\section*{Separation of two identical particles in an infinite well}

\subsection*{Model and result}

Two identical, non-interacting particles of mass $\mu$ move in the interval $0<x<L$ between impenetrable walls. The one-particle eigenfunctions and energies are
\begin{equation}
\psi_k(x)=\sqrt{\frac{2}{L}}\,\sin\frac{k\pi x}{L},\qquad
E_k=\frac{\hbar^2\pi^2k^2}{2\mu L^2},\qquad k=1,2,\dots
\label{eq:orbitals}
\end{equation}
These functions are real and orthonormal. One particle occupies level $n$ and the other a different level $m$. We take the state of the pair to be the product of a normalised spin state and the spatial function
\begin{equation}
\Psi_\eta(x_1,x_2)=\frac{\psi_n(x_1)\psi_m(x_2)+\eta\,\psi_m(x_1)\psi_n(x_2)}{\sqrt2},\qquad \eta=\pm1 .
\label{eq:pair}
\end{equation}
The total state is symmetric under exchange for bosons and antisymmetric for fermions. Hence $\eta=+1$ describes two spinless bosons, or two electrons in the antisymmetric spin singlet, and $\eta=-1$ describes two electrons in a symmetric triplet state. The separation does not act on spin, so the spin state drops out of every average below. Our reference is the product $\psi_n(x_1)\psi_m(x_2)$ for distinguishable particles, which we label $\eta=0$ in the formulas for averages. All three states have the energy $E_n+E_m$.

The mean square separation, derived twice below, is
\begin{equation}
\bigl\langle (x_1-x_2)^2\bigr\rangle_\eta=L^2\,\bigl(A_{nm}-\eta B_{nm}\bigr),
\label{eq:result}
\end{equation}
with the direct term
\begin{equation}
A_{nm}=\frac16-\frac{1}{2\pi^2}\left(\frac1{n^2}+\frac1{m^2}\right)
\label{eq:A}
\end{equation}
and the exchange term
\begin{equation}
B_{nm}=
\begin{cases}
\dfrac{128\,n^2m^2}{\pi^4\,(n^2-m^2)^4}, & n+m \text{ odd},\\[2ex]
0, & n+m \text{ even}.
\end{cases}
\label{eq:B}
\end{equation}
For odd $n+m$, the symmetric state therefore has a smaller mean square separation than the product state, and the antisymmetric state a larger one.

Both derivations use the notation $u=x/L$, $c_k(u)=\cos k\pi u$, $p=|n-m|$ and $q=n+m$. The integers $p$ and $q$ are positive and have the same parity. The product formula for two sines gives
\begin{equation}
L\,\psi_n^2=1-c_{2n}(u),\qquad L\,\psi_n\psi_m=c_p(u)-c_q(u),
\label{eq:products}
\end{equation}
and from $q^2-p^2=4mn$ and $pq=|n^2-m^2|$ we have
\begin{equation}
\frac1{p^2}-\frac1{q^2}=\frac{4mn}{(n^2-m^2)^2}.
\label{eq:pq}
\end{equation}

\subsection*{Route A: second quantisation and matrix elements}

\paragraph{The state.}
Since spin has dropped out, we can represent $\Psi_\eta$ as a state of two spinless bosons ($\eta=+1$) or two spinless fermions ($\eta=-1$). Let $a_k^\dagger$ create a particle in $\psi_k$, with
\begin{equation}
a_k a_l^\dagger-\eta\,a_l^\dagger a_k=\delta_{kl},\qquad
a_k a_l=\eta\,a_l a_k,\qquad a_k|0\rangle=0 .
\label{eq:algebra}
\end{equation}
Define $|nm\rangle=a_n^\dagger a_m^\dagger|0\rangle$. Moving $a_k$ to the right until it meets the vacuum gives $a_k|nm\rangle=\delta_{kn}a_m^\dagger|0\rangle+\eta\,\delta_{km}a_n^\dagger|0\rangle$. A second annihilation operator then gives
\begin{equation}
a_l a_k|nm\rangle=\bigl(\delta_{kn}\delta_{lm}+\eta\,\delta_{km}\delta_{ln}\bigr)|0\rangle .
\label{eq:contract}
\end{equation}
Setting $k=n$ and $l=m$ shows that $|nm\rangle$ has unit norm. With the field operator $\hat\psi(x)=\sum_k\psi_k(x)a_k$, the same equation shows that the wavefunction $\langle0|\hat\psi(x_2)\hat\psi(x_1)|nm\rangle/\sqrt2$ is the function \eqref{eq:pair}.

\paragraph{The observable.}
The squared separation, summed over pairs, is the two-body operator
\begin{equation}
\hat V=\frac12\sum_{ijkl}V_{ijkl}\;a_i^\dagger a_j^\dagger a_l a_k ,
\label{eq:V}
\end{equation}
whose coefficients are
\begin{equation}
V_{ijkl}=\int_0^L\!\!\int_0^L\psi_i(x_1)\psi_j(x_2)\,(x_1-x_2)^2\,\psi_k(x_1)\psi_l(x_2)\,dx_1\,dx_2 .
\label{eq:Vijkl}
\end{equation}
Two particles form one pair, so $\langle nm|\hat V|nm\rangle$ is the average we want. Apply \eqref{eq:contract} to the ket and its adjoint to the bra. Four terms survive, and they are equal in pairs because relabelling the integration variables gives $V_{ijkl}=V_{jilk}$:
\begin{equation}
\begin{aligned}
\langle nm|\hat V|nm\rangle
&=\tfrac12\bigl(V_{nmnm}+V_{mnmn}+\eta V_{nmmn}+\eta V_{mnnm}\bigr)\\
&=V_{nmnm}+\eta V_{nmmn}.
\end{aligned}
\label{eq:twoterms}
\end{equation}
By \eqref{eq:Vijkl}, the first term is the average in the product state, so the last line also covers $\eta=0$.

\paragraph{Reduction to one-particle integrals.}
Write $x_{ik}=\int_0^L\psi_i\,x\,\psi_k\,dx$, and define $(x^2)_{ik}$ in the same way. Expanding $(x_1-x_2)^2$ and using orthonormality gives
\begin{equation}
V_{ijkl}=(x^2)_{ik}\,\delta_{jl}+\delta_{ik}\,(x^2)_{jl}-2\,x_{ik}\,x_{jl}.
\end{equation}
In $V_{nmmn}$ both Kronecker deltas vanish because $n\neq m$. Since $x_{mn}=x_{nm}$, we obtain
\begin{equation}
\bigl\langle (x_1-x_2)^2\bigr\rangle_\eta
=(x^2)_{nn}+(x^2)_{mm}-2\,x_{nn}x_{mm}-2\eta\,x_{nm}^2 .
\label{eq:general}
\end{equation}

\paragraph{The integrals for the well.}
For an integer $k\ge1$, integration by parts gives
\begin{equation}
\int_0^1u\,c_k(u)\,du=\frac{(-1)^k-1}{k^2\pi^2},\qquad
\int_0^1u^2c_k(u)\,du=\frac{2(-1)^k}{k^2\pi^2}.
\label{eq:ints}
\end{equation}
The first identity in \eqref{eq:products} calls for these integrals at $k=2n$, so the diagonal elements are
\begin{equation}
x_{nn}=\frac L2,\qquad
(x^2)_{nn}=L^2\left(\frac13-\frac1{2\pi^2n^2}\right).
\end{equation}
The second identity calls for $k=p$ and $k=q$. As $(-1)^p=(-1)^q$,
\begin{equation}
x_{nm}=L\,\frac{(-1)^q-1}{\pi^2}\left(\frac1{p^2}-\frac1{q^2}\right).
\end{equation}
This vanishes for even $n+m$. For odd $n+m$, equation \eqref{eq:pq} turns it into
\begin{equation}
x_{nm}=-L\,\frac{8mn}{\pi^2(n^2-m^2)^2}.
\end{equation}
The first three terms of \eqref{eq:general} now add up to $L^2A_{nm}$, the constant being $\frac13+\frac13-\frac12=\frac16$. The last term is $-\eta L^2B_{nm}$, because $2x_{nm}^2=L^2B_{nm}$ for either parity. This proves \eqref{eq:result}.

\subsection*{Route B: the probability density of the separation}

\paragraph{The joint density.}
Here we find the whole distribution of the scaled distance $s=|u_1-u_2|$, with $0\le s\le1$, and then take its second moment. Squaring \eqref{eq:pair} and using \eqref{eq:products}, the probability density on the unit square of $(u_1,u_2)$ is $L^2\Psi_\eta^2=D+\eta X$, where
\begin{equation}
\begin{aligned}
D(u_1,u_2)&=\tfrac12\,[1-c_{2n}(u_1)]\,[1-c_{2m}(u_2)]\\
&\quad+\tfrac12\,[1-c_{2m}(u_1)]\,[1-c_{2n}(u_2)],\\
X(u_1,u_2)&=[c_p(u_1)-c_q(u_1)]\,[c_p(u_2)-c_q(u_2)] .
\end{aligned}
\label{eq:DX}
\end{equation}
On the half of the square with $u_1>u_2$, put $u_2=u$ and $u_1=u+s$. The Jacobian is 1, and $u$ runs from $0$ to $1-s$. The other half contributes equally, since $D$ and $X$ are symmetric in their arguments. The density of $s$ is therefore
\begin{equation}
P_\eta(s)=2\int_0^{1-s}\bigl[D(u+s,u)+\eta X(u+s,u)\bigr]\,du
\equiv P_D(s)+\eta P_X(s).
\label{eq:P}
\end{equation}
For the product state, the two halves of the square supply the two terms of $D$, so its density is $P_D$ and \eqref{eq:P} also covers $\eta=0$.

\paragraph{Overlaps of shifted cosines.}
Every term in \eqref{eq:DX} is a product of two cosines, with $c_0=1$. Define
\begin{equation}
C_{jk}(s)=\int_0^{1-s}\bigl[c_j(u+s)\,c_k(u)+c_k(u+s)\,c_j(u)\bigr]\,du .
\label{eq:Cdef}
\end{equation}
Multiplying out the brackets in \eqref{eq:DX} gives
\begin{equation}
\begin{aligned}
P_D&=C_{00}-C_{0,2n}-C_{0,2m}+C_{2n,2m},\\
P_X&=C_{pp}+C_{qq}-2\,C_{pq}.
\end{aligned}
\label{eq:PDPX}
\end{equation}
In each of these overlaps $j+k$ is even. For $j\neq k$, an antiderivative of $c_j(u+s)\,c_k(u)$ with respect to $u$ is
\begin{equation}
\frac{\sin\pi[(j+k)u+js]}{2\pi(j+k)}+\frac{\sin\pi[(j-k)u+js]}{2\pi(j-k)} .
\end{equation}
At $u=0$ both sines equal $\sin j\pi s$. At $u=1-s$, with $j+k$ even, the first equals $-\sin k\pi s$ and the second $+\sin k\pi s$. The difference between the two limits is symmetric in $j$ and $k$, so the two terms of \eqref{eq:Cdef} are equal. For $j=k\ge1$ the second fraction is replaced by $\frac12u\cos k\pi s$, and for $j=k=0$ the integrand is constant. The three cases give
\begin{equation}
\begin{aligned}
C_{jk}(s)&=\frac{2\,(k\sin k\pi s-j\sin j\pi s)}{\pi\,(j^2-k^2)} &&(j\neq k),\\
C_{kk}(s)&=(1-s)\cos k\pi s-\frac{\sin k\pi s}{k\pi} &&(k\ge1),\\
C_{00}(s)&=2(1-s).
\end{aligned}
\label{eq:C}
\end{equation}
Equations \eqref{eq:P}, \eqref{eq:PDPX} and \eqref{eq:C} give the distribution in closed form. To check its norm, note that $\int_0^1C_{jk}\,ds$ is the integral of $c_j(u_1)c_k(u_2)$ over the unit square. That is 1 for $j=k=0$ and zero otherwise, so $P_D$ integrates to 1 and $P_X$ to zero.

\paragraph{Second moments.}
Let $M_{jk}=\int_0^1s^2C_{jk}(s)\,ds$. For an integer $k\ge1$ and $\sigma=(-1)^k$, repeated integration by parts gives
\begin{equation}
\begin{aligned}
\int_0^1s^2\sin k\pi s\,ds&=-\frac{\sigma}{k\pi}+\frac{2(\sigma-1)}{k^3\pi^3},\\
\int_0^1s^2(1-s)\cos k\pi s\,ds&=-\frac{\sigma}{k^2\pi^2}+\frac{6(\sigma-1)}{k^4\pi^4}.
\end{aligned}
\label{eq:sints}
\end{equation}
The moments with a zero index follow from $C_{00}=2(1-s)$ and, for even $k\ge2$, from $C_{0k}=-2\sin(k\pi s)/(k\pi)$:
\begin{equation}
M_{00}=\frac16,\qquad M_{0k}=\frac{2}{k^2\pi^2}.
\label{eq:M0}
\end{equation}
Two different positive indices of equal parity share the same $\sigma$. The first terms from the sine integral then cancel in $M_{jk}$, leaving
\begin{equation}
M_{jk}=\frac{4(\sigma-1)}{\pi^4(j^2-k^2)}\left(\frac1{k^2}-\frac1{j^2}\right)
=\frac{4(\sigma-1)}{\pi^4j^2k^2}.
\label{eq:M}
\end{equation}
In $M_{kk}$ the terms in $1/k^2$ cancel and the rest is $(6-2)(\sigma-1)/(k\pi)^4$. The last form of \eqref{eq:M} thus holds for $j=k\ge1$ as well.

\paragraph{Assembly.}
The indices $2n$ and $2m$ are even, so $M_{2n,2m}=0$ and
\begin{equation}
\int_0^1s^2P_D\,ds=\frac16-\frac1{2\pi^2n^2}-\frac1{2\pi^2m^2}=A_{nm}.
\end{equation}
For the exchange part $\sigma=(-1)^{n+m}$, and the three moments form a square:
\begin{equation}
\int_0^1s^2P_X\,ds=M_{pp}+M_{qq}-2M_{pq}
=\frac{4(\sigma-1)}{\pi^4}\left(\frac1{p^2}-\frac1{q^2}\right)^2=-B_{nm}.
\end{equation}
The last step uses \eqref{eq:pq}, with $\sigma-1=-2$ for odd $n+m$ and $\sigma-1=0$ for even $n+m$. Since $(x_1-x_2)^2=L^2s^2$, we again obtain \eqref{eq:result}.

\subsection*{Example: levels 1 and 2 of a nanotube segment}

We model a carbon-nanotube channel segment of length $L=50$~nm as a one-dimensional box holding two electrons. The model assumes a single band with constant effective mass $\mu$, spin as the sole internal label, hard walls and no interaction between the electrons. The numbers below belong to this model. They need no value of $\mu$, because the mass does not appear in the eigenfunctions \eqref{eq:orbitals}.

For $n=1$ and $m=2$,
\begin{equation}
A_{12}=\frac16-\frac{5}{8\pi^2}=0.1033,\qquad
B_{12}=\frac{512}{81\pi^4}=0.0649.
\end{equation}
With $p=1$ and $q=3$, equations \eqref{eq:PDPX} and \eqref{eq:C} become
\begin{equation}
\begin{aligned}
P_D(s)&=2(1-s)+\frac{4\sin2\pi s}{3\pi}-\frac{\sin4\pi s}{6\pi},\\
P_X(s)&=(1-s)(\cos\pi s+\cos3\pi s)-\frac{3\sin\pi s}{2\pi}+\frac{7\sin3\pi s}{6\pi}.
\end{aligned}
\end{equation}
The table lists the mean square separation, its square root, and the probability $w=\int_0^{d/L}P_\eta\,ds$ of finding the particles within $d=10$~nm of each other.

\begin{center}
\begin{tabular}{lcccc}
\hline
State & $\eta$ & Mean square (nm$^2$) & Root mean square (nm) & $w$\\
\hline
Singlet & $+1$ & 96.1 & 9.8 & 0.686\\
Distinguishable & $0$ & 258.4 & 16.1 & 0.399\\
Triplet & $-1$ & 420.6 & 20.5 & 0.112\\
\hline
\end{tabular}
\end{center}

The root-mean-square separation of the triplet is 2.09 times that of the singlet, a ratio independent of $L$. The Hamiltonian contains no force between the particles, so the difference comes from the exchange symmetry of the spatial function.

The scaled distance $s$ runs over its whole range in the figure, which shows the three densities $P_\eta(s)$ for $n=1$ and $m=2$. The singlet density is largest at $s=0$, where it is twice that of distinguishable particles, while the triplet density vanishes there and peaks at a finite separation. The area under each curve to the left of the line $s=d/L=0.2$ is the probability $w$ in the table.

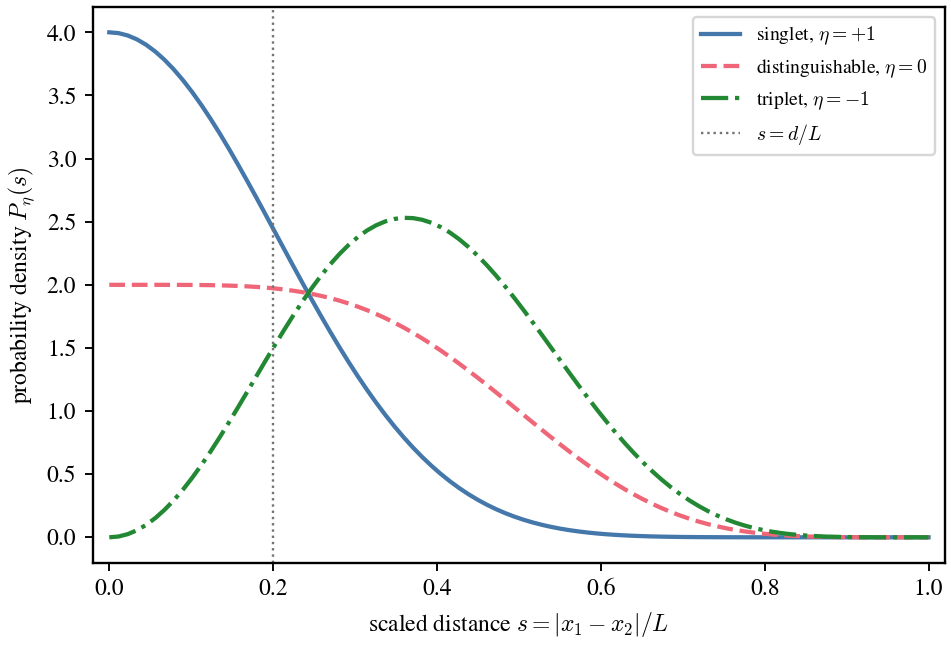

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes take two non-interacting particles in two different levels of the hard-wall well. Both take a state that factorises into a spin part and a spatial part of definite exchange symmetry, and an observable that does not act on spin.

The condition $n\neq m$ enters Route A through the norm of $|nm\rangle$ and the vanishing Kronecker deltas. It enters Route B through the norm of \eqref{eq:pair} and through $p\ge1$, which \eqref{eq:M} requires. For $n=m$ the antisymmetric function vanishes, and the normalised symmetric state is the product $\psi_n(x_1)\psi_n(x_2)$. Its mean square separation is $2(x^2)_{nn}-2x_{nn}^2=L^2A_{nn}$, with no exchange term.

\paragraph{Route A.}
The statistics enter through the operator algebra \eqref{eq:algebra}. The reduction to \eqref{eq:general} uses the orthonormality of the orbitals and the fact that $(x_1-x_2)^2$ is a finite sum of products of one-particle operators. The sine form of the orbitals is not used until \eqref{eq:ints}. Equation \eqref{eq:general} therefore holds for any two real orthonormal orbitals with finite second moments, whatever the confining potential.

It also explains the parity rule. By orthogonality, $x_{nm}$ is unchanged when $x$ is replaced by $x-L/2$, which is odd about the centre of the well. The element then vanishes whenever the two orbitals have the same parity about that centre. Since $\psi_k(L-x)=(-1)^{k+1}\psi_k(x)$, this is the case for even $n+m$.

\paragraph{Route B.}
The statistics enter through the sign in the wavefunction \eqref{eq:pair}, whose square is read as a probability density. This route needs neither creation operators nor matrix elements of position. It uses the form of the well from its first step: the densities are finite sums of cosines, and the integration limits are set by the walls. It does not use the splitting of $(x_1-x_2)^2$ into products, so $P_\eta$ gives the average of any integrable function of the distance.

In particular, \eqref{eq:C} gives $P_D(0)=P_X(0)=2$, so that
\begin{equation}
P_\eta(0)=2\,(1+\eta)
\end{equation}
for every pair of different levels. Relative to distinguishable particles, the density at zero separation is doubled in the symmetric state and is zero in the antisymmetric state. This includes even $n+m$, where exchange changes the distribution of the separation while leaving its second moment unchanged.